**Question: How does the gel point of an epoxy–amine underfill scale with mixing ratio and functionality?**

I am modelling an underfill resin made from triglycidyl aminophenol (three epoxide groups) and a diamine with four reactive N–H groups. I want to know at what conversion it gels, how far the mix can be off balance before it never gels, and how the gel time behaves between those limits. Which combinations of parameters matter, and where does one regime give way to the next?

**Answer**

Two numbers control the gel-point conversions and the dimensionless gel time: K = (f−1)(g−1) and the group ratio r. For your pair K = 6. The balanced mix gels at 40.8 % conversion, and a gel forms for 1/6 < r < 6.

**Premises**

A is an epoxide group and B an N–H group, with f = 3 and g = 4 per molecule. A reacts only with B, all groups of a kind are equally reactive, and finite molecules contain no rings. The volume is constant. Initial group concentrations are a and b, r = a/b, and x is the concentration of A–B bonds. The conversions are then pA = x/a and pB = x/b = r·pA.

**The gel condition**

Enter a diamine through one of its bonds. Each of its g−1 other groups has reacted with probability pB, and each such bond leads to an epoxide molecule with f−1 further groups, reacted with probability pA. The mean number of diamines in the next generation is

M = (f−1)(g−1)·pA·pB = K·r·pA².

By the Galton–Watson theorem for a random number of offspring, the tree can be infinite if and only if M > 1. The gel point for K > 1 is therefore

r·pA² = 1/K.

**Dimensional analysis**

Concentration is the one dimension in this condition. With c = √(ab), it reads x = c/√K: the bond concentration at the gel point depends on a and b through their geometric mean.

Time enters through a rate constant k. Take isothermal second-order kinetics, dx/dt = k(a−x)(b−x), with k constant. Then T = k·c·t(gel) is dimensionless and can depend only on K and r. Define q = 1/√K and u = ½ ln r, so that a = c·e^u and b = c·e^(−u). At the gel point

pA = q·e^(−u), pB = q·e^u.

Integrating the rate law from x = 0 to x = qc gives

T = ln[(1 − q·e^(−u)) / (1 − q·e^u)] / (2 sinh u).

Exchanging the two components (f↔g, u→−u) changes neither K nor T, so every law below for f has a twin for g.

**Mixing ratio: the window**

Bonds cannot outnumber the scarcer group. Reaching M > 1 therefore requires qc < min(a, b), which means

1/K < r < K.

At either edge the critical point coincides with full conversion of the scarcer group, which this rate law does not reach in finite time.

The scarcer group's conversion at the gel point is q·e^|u|. It has two limits:

- Near balance it is q(1 + |u| + …), with a kink at r = 1, where the scarce component changes identity.
- Near an edge, let d = ln(1/q) − |u| be the distance to it. The conversion is e^(−d) = 1 − d + …

**Mixing ratio: the gel time**

Expanding the logarithms, which converges throughout the window, gives

T = Σ qⁿ·sinh(nu)/(n·sinh u), n = 1, 2, 3, …

Since sinh(nu)/(n·sinh u) = 1 + (n²−1)u²/6 + …, summing over n yields the near-balance law

T = q/(1−q) + u²·q²(3−q)/[6(1−q)³] + …

Each ratio sinh(nu)/(n·sinh u) is at least 1, so at fixed k and c the balanced mix gels fastest.

Near an edge, 1 − q·e^|u| = 1 − e^(−d) ≈ d, while 2 sinh|u| → (1−q²)/q. Hence

T ≈ [q/(1−q²)]·ln[(1−q²)/d].

The gel time diverges, but only logarithmically. Equating this form with the balanced value q/(1−q) locates the crossover:

d× = (1−q²)·e^(−(1+q)).

For your resin this is r = 3.99, or its reciprocal on the amine-rich side.

Equating the near-edge form with the balanced value gives the crossing at r = 3.99, shown here with the full gel time T for K = 6 on the epoxide-rich side. At the crossing the full result lies above both limiting forms, so the change of regime is gradual. The near-edge form closes in on the full curve only as r approaches the window edge at r = 6, where both rise steeply.

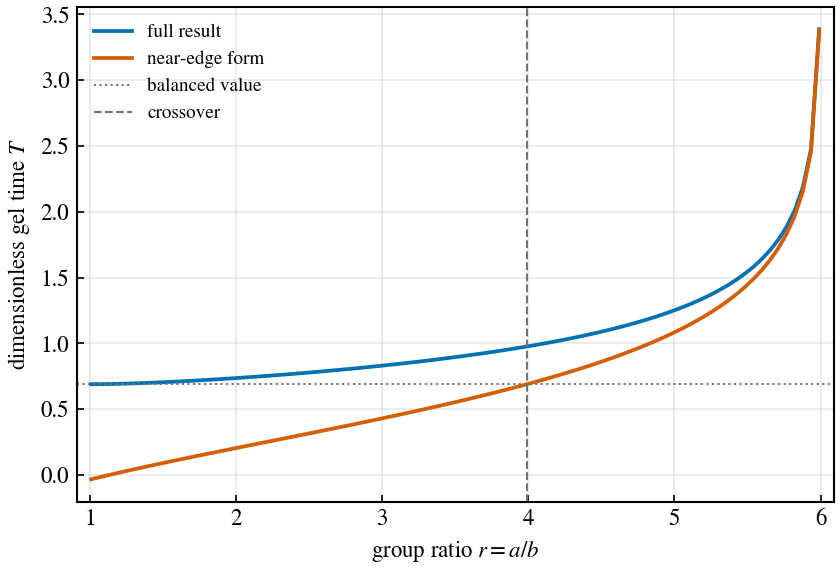

**Functionality: few branches or many**

For a blend of epoxides, replace f−1 by its average over epoxide groups, because a bond enters a molecule through one of its groups. Three limits follow at r = 1:

- **Near threshold.** Gelation needs K > 1, that is, an averaged f above 1 + 1/(g−1). Just above it, pA = K^(−1/2) = 1 − (K−1)/2 + … 
- **Large f at fixed g.** pA = [(g−1)f]^(−1/2)·(1 + 1/(2f) + …).
- **Gel time.** T = 1/(√K−1). This tends to 2/(K−1) + 1/2 as K → 1, and to K^(−1/2) + 1/K for large K. The two leading terms cross at K = 3 + 2√2 = 5.83.

Away from balance, the large-K law at fixed r becomes T = K^(−1/2) + cosh(u)/K + …

Your K = 6 lies almost on the gel-time crossover. The leading terms give 0.400 and 0.408, both below the full value T = 0.690. Use the full formula here.

Blending changes K. Let φ be the share of epoxide groups carried by the triepoxide:

- With a monoepoxide carrying the rest, K = 6φ. A balanced mix gels only if φ > 1/6.
- With a diepoxide carrying the rest, K = 3(1+φ). The balanced gel conversion falls from 57.7 % at φ = 0 to 40.8 % at φ = 1.

**Numbers for the triepoxide and diamine**

I use an assumed reaction time 1/(kc) = 2000 s, held fixed as r changes. The times below belong to this model; the conversions do not depend on that assumption.

r = 1/3: pA = 70.7 %, pB = 23.6 %, gel time 27.7 min
r = 1: pA = pB = 40.8 %, gel time 23.0 min
r = 3: pA = 23.6 %, pB = 70.7 %, gel time 27.7 min
r = 5: pA = 18.3 %, pB = 91.3 %, gel time 41.7 min

To convert r to a recipe, count groups: r = 3·n(epoxide)/(4·n(diamine)), with n in moles of molecules. Balance is 4 mol of triepoxide to 3 mol of diamine. The gelling window runs from 2/9 to 8 mol of triepoxide per mole of diamine, with both endpoints excluded.